## Charge and heat transport in the Dirac fluid

Let a graphene sheet with linear bands carry electrons of charge $-e$ and holes of charge $+e$, with densities $n_e$ and $n_h$. Carrier collisions maintain local equilibrium at a common drift velocity $\mathbf u$, and total momentum relaxes at the rate $1/\tau$. The response is steady, uniform and linear, without a magnetic field.

The band velocity is $v$, the entropy density $s$, the energy density $\varepsilon$ and the pressure $P$. The enthalpy density is $H=\varepsilon+P$, and the momentum density is $H\mathbf u/v^2$. With the electron chemical potential $\mu$ measured from the Dirac point, $\phi=-\mu/e$ is the chemical potential per unit charge, and $\boldsymbol{\mathcal E}=\mathbf E-\nabla\phi$. For charge density $\rho$, relativistic hydrodynamics gives

$$\frac{H\mathbf u}{v^2\tau}=\rho\,\boldsymbol{\mathcal E}-s\nabla T,\tag{1}$$

$$\mathbf J=\rho\mathbf u+\sigma_Q\mathbf X,\qquad \mathbf X=\boldsymbol{\mathcal E}+\frac{\phi}{T}\nabla T,\tag{2}$$

$$\mathbf Q=Ts\,\mathbf u-\phi\,\sigma_Q\mathbf X,\qquad H=Ts+\phi\rho.\tag{3}$$

Here $\sigma_Q$ is the conductivity of the current relative to the common flow. The thermal conductivity $\kappa$ is defined at $\mathbf J=0$ by $\mathbf Q=-\kappa\nabla T$, and the Lorenz ratio is $\mathcal L=\kappa/(\sigma T)$.

## A wrong attempt

**This attempt is wrong.** It argues that both species carry current and therefore sets

$$\rho=-eN,\qquad N=n_e+n_h.\tag{4}$$

For $\nabla T=0$, equation (1) then gives $\mathbf u=-eNv^2\tau\boldsymbol{\mathcal E}/H$, and (2) gives

$$\sigma_w=\sigma_Q+\frac{e^2N^2v^2\tau}{H}.$$

For $\mathbf J=0$, the attempt eliminates $\mathbf X=eN\mathbf u/\sigma_Q$ from (1), uses (3), and evaluates $H$ as $\varepsilon+P$. It obtains $\kappa_w=(Hv^2\tau/T)(\sigma_Q/\sigma_w)$ and the wrong answer

$$\mathcal L_w=\frac{Hv^2\tau}{T^2\sigma_Q}\left(1+\frac{e^2N^2v^2\tau}{H\sigma_Q}\right)^{-2}.\tag{5}$$

## The symptom

At neutrality $n_e=n_h$, so the electric forces on electrons and holes cancel. The field sets up no common flow, and the conductivity must equal $\sigma_Q$ for every $\tau$. But $N>0$ at nonzero temperature, so $\sigma_w$ exceeds $\sigma_Q$ and diverges as $\tau\to\infty$. In the same limit $\mathcal L_w\to0$.

## The faulty line

The fault is (4). The force density is $-en_e\boldsymbol{\mathcal E}+en_h\boldsymbol{\mathcal E}$, and the current carried by the common flow is $-en_e\mathbf u+en_h\mathbf u$. Both contain the net density:

$$\rho=-en,\qquad n=n_e-n_h.\tag{6}$$

## The mended derivation

**Conductivity.** With $\nabla T=0$, (1) gives $\mathbf u=-env^2\tau\boldsymbol{\mathcal E}/H$. Inserting this in (2) yields

$$\sigma=\sigma_Q+\frac{e^2n^2v^2\tau}{H}.\tag{7}$$

**Thermal conductivity.** With $\mathbf J=0$, (2) gives $\mathbf X=en\mathbf u/\sigma_Q$, and (3) becomes $\mathbf Q=(Ts+\phi\rho)\mathbf u=H\mathbf u$. Since $\boldsymbol{\mathcal E}=\mathbf X-(\phi/T)\nabla T$, the right side of (1) is $\rho\mathbf X-(H/T)\nabla T$. Hence

$$\left(\frac{H}{v^2\tau}+\frac{e^2n^2}{\sigma_Q}\right)\mathbf u=-\frac HT\nabla T,
\qquad
\kappa=\frac{Hv^2\tau}{T}\,\frac{\sigma_Q}{\sigma}.\tag{8}$$

**Lorenz ratio.** Dividing by $\sigma T$ gives

$$\mathcal L=\frac{\mathcal L_{DF}}{[1+(n/n_0)^2]^2},\qquad
\mathcal L_{DF}=\frac{Hv^2\tau}{T^2\sigma_Q},\qquad
n_0^2=\frac{H\sigma_Q}{e^2v^2\tau}.\tag{9}$$

Both $\mathcal L_{DF}$ and $n_0$ depend on $n$ through $H$.

**Seebeck coefficient.** Define $S$ by $\boldsymbol{\mathcal E}=S\nabla T$ at $\mathbf J=0$. Eliminating $\mathbf u$ from (1) and (2) gives

$$S=-\frac1\sigma\left(\frac{ens\,v^2\tau}{H}-\frac{\sigma_Q\mu}{eT}\right).\tag{10}$$

For $\tau\to\infty$ at fixed $n\ne0$, $S\to-s/(en)$, so $|S|\to s/(|n|e)$. At neutrality $\mu=n=0$, and $S=0$.

## Size of the error

Take a model sheet at 150 K with assumed values $v=$ 1 × 10⁶ m/s, $\tau=$ 0.5 ps and $\sigma_Q=$ 4 $e^2/h$, all held constant as $n$ varies. Its thermodynamics is that of an ideal Dirac gas with fourfold degeneracy. With $\eta=\mu/k_BT$ and

$$F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1},$$

the densities are

$$n_{e,h}=\frac2\pi\left(\frac{k_BT}{\hbar v}\right)^2F_1(\pm\eta),\qquad
H=\frac6\pi\frac{(k_BT)^3}{(\hbar v)^2}\,[F_2(\eta)+F_2(-\eta)].$$

The second expression uses $P=\varepsilon/2$. For each $n$, solving $n_e-n_h=n$ fixes $\eta$, and hence $N$ and $H$. Lorenz ratios are given in units of $\mathcal L_0=\pi^2k_B^2/(3e^2)$.

| $n$ (cm$^{-2}$) | $N$ (cm$^{-2}$) | $n_0$ (cm$^{-2}$) | $\mathcal L/\mathcal L_0$ | $\mathcal L_w/\mathcal L_0$ | $\mathcal L_w/\mathcal L$ |
|---|---|---|---|---|---|
| 10¹⁰ | 4.14 × 10¹⁰ | 1.85 × 10¹⁰ | 10.0 | 0.462 | 0.0463 |
| 3 × 10¹⁰ | 4.92 × 10¹⁰ | 2.06 × 10¹⁰ | 2.13 | 0.463 | 0.217 |
| 10¹¹ | 1.05 × 10¹¹ | 3.32 × 10¹⁰ | 0.526 | 0.443 | 0.843 |

The first row has $n<n_0$ and the last has $n>n_0$, so the table spans the crossover. Because $N^2-n^2=4n_en_h>0$, the slip lowers the Lorenz ratio at every density. The correct value is 21.6 times the wrong one in the first row and 1.19 times in the last.

The correct Lorenz ratio $\mathcal L$ is compared with the wrong $\mathcal L_w$ as the net density $n$ varies, both in units of $\mathcal L_0$, with $T=$ 150 K, $v=$ 1 × 10⁶ m/s, $\tau=$ 0.5 ps and $\sigma_Q=$ 4 $e^2/h$ held fixed. Near neutrality $\mathcal L$ lies far above $\mathcal L_w$, and it falls towards it as $n$ grows. The wrong curve stays nearly flat and so misses the peak at neutrality altogether.

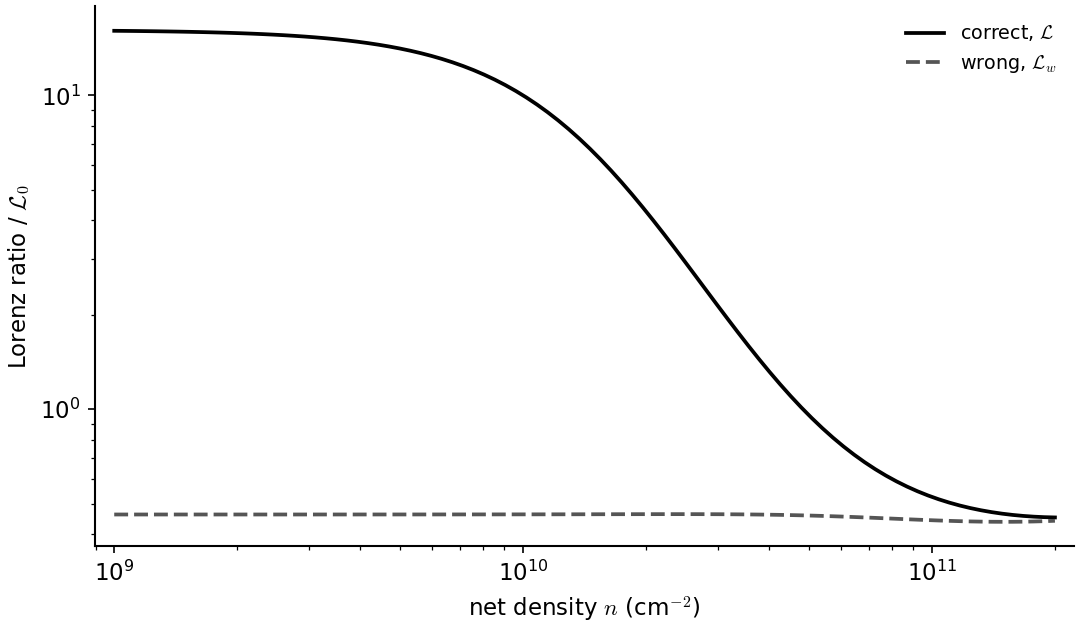

